# Doubling the pressure on a clogging track-etched membrane

**Setting.** Water carrying silica colloids is pressed at constant pressure difference $\Delta p$ through a track-etched polycarbonate membrane. The colloids plug it and the flow falls.

**Question.** A fresh run is made at doubled $\Delta p$. What are the sign and size of the change in

- the blocking constant $k$,
- the filtrate volume $V_f$ at which the flow has dropped to a fraction $f$ of its clean value,
- the time $t_f$ at which this happens?

The same question is then put for the liquid's viscosity, the colloid concentration, the colloid diameter and the pore radius. One quantity changes at a time.

## 1. Premises and symbols

- $V$: filtrate volume; $t$: time; $Q=dV/dt$: flow; $Q_0$: flow at $V=0$.
- Membrane: area $A$, with $N$ equal, parallel, cylindrical pores of radius $r_0$ and length $L$.
- Liquid: Newtonian, viscosity $\mu$, laminar flow. The Hagen–Poiseuille law for the pores gives
$$Q_0=\frac{N\pi r_0^4\,\Delta p}{8\mu L}.$$
- Colloids: equal spheres of diameter $d$, all retained. $\varphi$ is the silica volume delivered per unit filtrate volume, so the number delivered per unit filtrate volume is $c=6\varphi/(\pi d^3)$.
- Deposits have porosity $\varepsilon$, independent of $\Delta p$.
- One blocking mechanism acts throughout a run, and a changed parameter leaves the mechanism in place.

## 2. The blocking law

$$\frac{d^2t}{dV^2}=k\left(\frac{dt}{dV}\right)^n,\qquad n=2,\ \tfrac32,\ 1,\ 0 .$$

Since $dt/dV=1/Q$, the law is equivalent to $-dQ/dV=kQ^{2-n}$. Each mechanism supplies its own $n$ and $k$.

**Complete blocking, $n=2$.** Each colloid seals one pore that is still open. Then $Q=Q_0(1-cV/N)$ and $-dQ/dV=cQ_0/N$, a constant. Hence $k=cQ_0/N$.

**Standard blocking, $n=3/2$.** Colloids smaller than the pores coat the walls evenly with an impermeable layer. The layer's volume is $\varphi V/(1-\varepsilon)$, so the open radius $r$ obeys
$$\frac{r^2}{r_0^2}=1-CV,\qquad C=\frac{\varphi}{(1-\varepsilon)N\pi r_0^2L}.$$
With $Q\propto r^4$ this gives $Q=Q_0(1-CV)^2$ and $-dQ/dV=2C\sqrt{Q_0Q}$. Hence $k=2C\sqrt{Q_0}$.

**Intermediate blocking, $n=1$.** Of the arriving colloids, a fraction equal to the open fraction of pores seals an open pore. The rest land on sealed places and add no resistance. Then $-dQ/dV=(c/N)Q$, and $k=c/N$.

**Cake filtration, $n=0$.** The pores stay open beneath a cake of thickness $\varphi V/[(1-\varepsilon)A]$. Darcy's law with the Kozeny–Carman resistance per thickness, $K(1-\varepsilon)^2/(\varepsilon^3d^2)$, for a bed of equal spheres in creeping flow gives
$$\frac1Q=\frac1{Q_0}+kV,\qquad k=\frac{\mu K(1-\varepsilon)\varphi}{\varepsilon^3d^2A^2\,\Delta p}.$$

### One scale for all four

The unit of $k$ depends on $n$, so values of $k$ for different mechanisms cannot be compared. The initial relative loss of flow per filtrate volume can:
$$\beta=-\frac1{Q_0}\frac{dQ}{dV}\bigg|_{V=0}=kQ_0^{\,1-n}.$$

| mechanism | $n$ | $\beta$ |
|---|---|---|
| complete | 2 | $c/N$ |
| standard | 3/2 | $2C$ |
| intermediate | 1 | $c/N$ |
| cake | 0 | $K(1-\varepsilon)\varphi/(\varepsilon^3d^2AR_m)$ |

Here $R_m=8LA/(N\pi r_0^4)$ is the resistance of the clean membrane, defined by $Q_0=A\Delta p/(\mu R_m)$.

Integrating the law from the clean state gives, for $n\neq1$,
$$\frac{Q}{Q_0}=\left[1+(1-n)\beta V\right]^{-1/(1-n)},$$
and $Q/Q_0=e^{-\beta V}$ for $n=1$. For $n=2$ and $n=3/2$ the formula holds until the bracket reaches zero.

Setting $Q/Q_0=f$ gives $V_f$. Integrating $dt=dV/Q$ up to $V_f$ gives $t_f$:

| mechanism | $\beta V_f$ | $\beta Q_0t_f$ |
|---|---|---|
| complete | $1-f$ | $\ln(1/f)$ |
| standard | $2(1-\sqrt f)$ | $2(1/\sqrt f-1)$ |
| intermediate | $\ln(1/f)$ | $1/f-1$ |
| cake | $1/f-1$ | $(1/f^2-1)/2$ |

The right-hand sides contain $f$ alone. Every response therefore follows from two questions: what happens to $\beta$, and what happens to $Q_0$?
$$V_f\propto\frac1\beta,\qquad t_f\propto\frac1{\beta Q_0},\qquad k=\beta Q_0^{\,n-1}.$$

## 3. Reference run

All values describe a model membrane and a model suspension.

- Conditions: $\Delta p=$ 5 × 10⁴ Pa, $A=$ 10 cm², $f=$ 0.5.
- Assumed membrane: 3 × 10⁸ pores per cm², $r_0=$ 100 nm, $L=$ 10⁻⁵ m.
- Assumed liquid and deposit: $\mu=$ 0.001 Pa s, $\varphi=$ 10⁻⁷, $\varepsilon=$ 0.4, $K=$ 180.
- Assumed colloid diameter: 300 nm for complete, intermediate and cake, which is larger than the pore diameter; 20 nm for standard, which is smaller.

The clean flow is $Q_0=$ 0.589 cm³/s. The four mechanisms are alternative premises for the run:

| mechanism | $V_f$ (cm³) | $t_f$ (s) |
|---|---|---|
| complete | 212 | 499 |
| standard | 1660 | 3980 |
| intermediate | 294 | 720 |
| cake | 4.53 × 10⁴ | 1.15 × 10⁵ |

## 4. Change 1: pressure doubled

**Reasoning.** A given volume of filtrate brings the same colloids whatever pressure drives it. It seals the same share of pores, leaves the same wall coat or builds the same cake. The relative loss of flow at given $V$ is unchanged, so $\beta$ and $V_f$ stay put. The volume $V_f$ passes twice as fast, so $t_f$ halves.

The constant $k$ behaves differently. The curvature $d^2t/dV^2$ scales as $1/Q_0$, while $(dt/dV)^n$ scales as $Q_0^{-n}$. Their ratio scales as $Q_0^{\,n-1}$. So $k$ rises for $n>1$, stays for $n=1$ and falls for $n<1$.

**Calculation.** $Q_0$ doubles and $\beta$ contains no $\Delta p$:

| mechanism | factor on $k$ | factor on $V_f$ | new $t_f$ (s) |
|---|---|---|---|
| complete | 2 | 1 | 250 |
| standard | 1.41 | 1 | 1990 |
| intermediate | 1 | 1 | 360 |
| cake | 0.500 | 1 | 5.76 × 10⁴ |

**Consequence.** A larger $k$ at higher pressure does not mean that the membrane clogs after less filtrate. For complete blocking $k$ doubles while $V_f$ is unchanged.

**A trap.** The pressure dependence of $k$ taken at $V=0$ does not reveal the mechanism. There $d^2t/dV^2=\beta/Q_0$ in all four cases. Dividing by $(1/Q_0)^m$ with any trial exponent $m$ gives $\beta Q_0^{\,m-1}$, whose ratio on doubling is $2^{m-1}$. The ratio returns the exponent that was put in. Within one run the exponent can be read off as the slope of $\ln(d^2t/dV^2)$ against $\ln(dt/dV)$.

### Same running time instead of same relative flow

Both runs now last the reference time $t_f$. How much more filtrate does doubled pressure deliver, and how do the final flows compare?

**Reasoning.** $V$ depends on pressure and time through $Q_0t$. Doubling the pressure at fixed time therefore gives the volume that the reference run would reach after $2t_f$. Its flow is falling, so its second interval $t_f$ yields less than its first. The gain in volume is below a factor of 2. The final flow gets a factor of 2 from pressure, and the extra deposit works against it.

**Calculation.** Integrating $dQ/dt=-kQ^{3-n}$ gives, for $n\neq2$,
$$\frac{Q}{Q_0}=\left[1+(2-n)\beta Q_0t\right]^{-1/(2-n)},$$
and $Q/Q_0=e^{-\beta Q_0t}$ for $n=2$. Inserting $t_f$ with $Q_0$ doubled, and dividing by the reference result, yields:

| mechanism | volume ratio | value | final-flow ratio | value |
|---|---|---|---|---|
| complete | $1+f$ | 1.50 | $2f$ | 1 |
| standard | $2/(2-\sqrt f)$ | 1.55 | $2/(2-\sqrt f)^2$ | 1.20 |
| intermediate | $\ln(2/f-1)/\ln(1/f)$ | 1.58 | $2/(2-f)$ | 1.33 |
| cake | $(\sqrt{2/f^2-1}-1)/(1/f-1)$ | 1.65 | $2/\sqrt{2-f^2}$ | 1.51 |

For complete blocking at $f=1/2$ the two runs end with equal flow: the extra sealed pores have cancelled the doubled pressure. If both runs last longer, so that $f<1/2$, the run at doubled pressure ends with the smaller flow.

The gain in final flow from doubled pressure shrinks as $f$ decreases, and it turns into a loss below $f=1/2$ for complete blocking and below $f=$ 0.34 for standard blocking, while the curves for intermediate blocking and cake filtration stay above equal flow. Plotted is the final-flow ratio against $f$, with both runs lasting the reference time $t_f$ that belongs to each $f$ and with membrane, liquid and colloids unchanged.

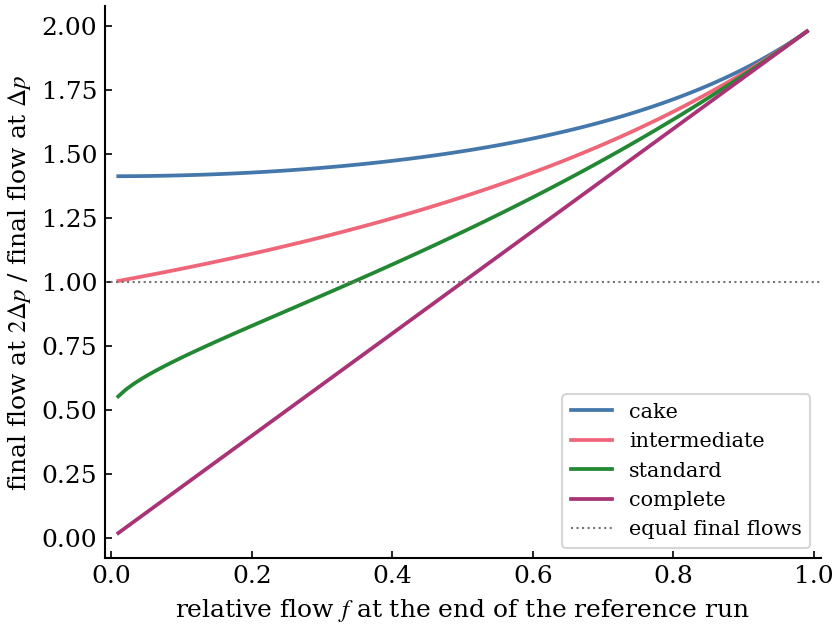

## 5. Change 2: viscosity lowered

The viscosity is multiplied by an assumed factor $x_\mu=$ 0.8.

**Reasoning.** Viscosity slows flow through pores and cake alike. It changes neither the number of colloids per volume nor the ratio of cake resistance to membrane resistance. So $V_f$ is unchanged. The flow rises, so $t_f$ falls.

**Calculation.** $Q_0\propto1/\mu$ and $\beta$ contains no $\mu$. Hence $t_f$ is multiplied by 0.8 for every mechanism, and $k$ by $x_\mu^{\,1-n}$:

- complete: 1.25;
- standard: 1.12;
- intermediate: 1;
- cake: 0.8.

Pressure and viscosity enter through $\Delta p/\mu$. A run with viscosity $x_\mu\mu$ repeats, point by point, a run with pressure $\Delta p/x_\mu$.

## 6. Change 3: colloid concentration doubled

The diameter is kept, so $c$ and $\varphi$ both double.

**Reasoning.** The same deposit arrives with half the filtrate. The clean flow is untouched. Volume and time to reach $f$ should both halve.

**Calculation.** $\beta$ is proportional to $c$ or $\varphi$ in all four rows of its table, so it doubles. $V_f$ and $t_f$ halve and $k$ doubles, whatever $n$ is. For complete blocking $V_f$ falls from 212 to 106 cm³; for standard blocking it falls from 1660 to 828 cm³.

Changes 1 and 3 both halve $t_f$. The filtrate volume tells them apart: it stays in the first case and halves in the second.

## 7. Change 4: larger colloids, same silica volume

The diameter is multiplied by $x_d=$ 1.5 at fixed $\varphi$. The small colloids of the standard case still fit into the pores.

**Reasoning.**

- Complete and intermediate: sealing counts particles. The same silica in larger spheres means fewer particles, so $V_f$ rises.
- Standard: the coat counts volume, which is unchanged. No effect.
- Cake: the cake has the same thickness but wider channels. Its resistance falls, so $V_f$ rises.

**Calculation.** With $c\propto d^{-3}$ and cake resistance $\propto d^{-2}$:

| mechanism | $V_f$ and $t_f$ scale as | factor |
|---|---|---|
| complete | $d^3$ | 3.38 |
| standard | $d^0$ | 1 |
| intermediate | $d^3$ | 3.38 |
| cake | $d^2$ | 2.25 |

$Q_0$ is unchanged, so volume and time share one factor, and $k$ takes its inverse.

## 8. Change 5: wider pores

The pore radius is multiplied by $x_r=$ 1.2 at fixed $N$, $L$ and $A$. The large colloids still exceed the pore diameter.

**Reasoning.** The clean flow rises as $r_0^4$ in every case. The volume $V_f$ responds differently:

- Complete and intermediate: there are as many pores to seal as before. $V_f$ stays.
- Standard: there is more pore volume to fill. $V_f$ rises.
- Cake: at $f=1/2$ the cake resistance equals the membrane resistance. The membrane resistance has fallen, so a thinner cake reaches it. $V_f$ falls.

**Calculation.**

| mechanism | $V_f\propto$ | factor | $t_f\propto$ | factor |
|---|---|---|---|---|
| complete | $r_0^0$ | 1 | $r_0^{-4}$ | 0.482 |
| standard | $r_0^2$ | 1.44 | $r_0^{-2}$ | 0.694 |
| intermediate | $r_0^0$ | 1 | $r_0^{-4}$ | 0.482 |
| cake | $r_0^{-4}$ | 0.482 | $r_0^{-8}$ | 0.233 |

**Reading the cake row.** The shorter $t_f$ does not mean a lower flow. In $1/Q=1/Q_0+kV$ the cake constant $k$ contains no $r_0$, while $1/Q_0$ has decreased. At every $V$ the wider pores pass more liquid. At the reference value of $V_f$ the flow is larger by a factor 1.35. The criterion $Q=fQ_0$ is met earlier because it refers to a higher clean flow.

## 9. Summary of responses

Exponents of $V_f$ and $t_f$ for each changed quantity, written as ($V_f$; $t_f$):

| changed quantity | complete | standard | intermediate | cake |
|---|---|---|---|---|
| $\Delta p$ | 0; −1 | 0; −1 | 0; −1 | 0; −1 |
| $\mu$ | 0; 1 | 0; 1 | 0; 1 | 0; 1 |
| $\varphi$ at fixed $d$ | −1; −1 | −1; −1 | −1; −1 | −1; −1 |
| $d$ at fixed $\varphi$ | 3; 3 | 0; 0 | 3; 3 | 2; 2 |
| $r_0$ at fixed $N,L,A$ | 0; −4 | 2; −2 | 0; −4 | −4; −8 |

**Answer to the opening question.** Doubled pressure multiplies $k$ by $2^{n-1}$, leaves $V_f$ unchanged and halves $t_f$.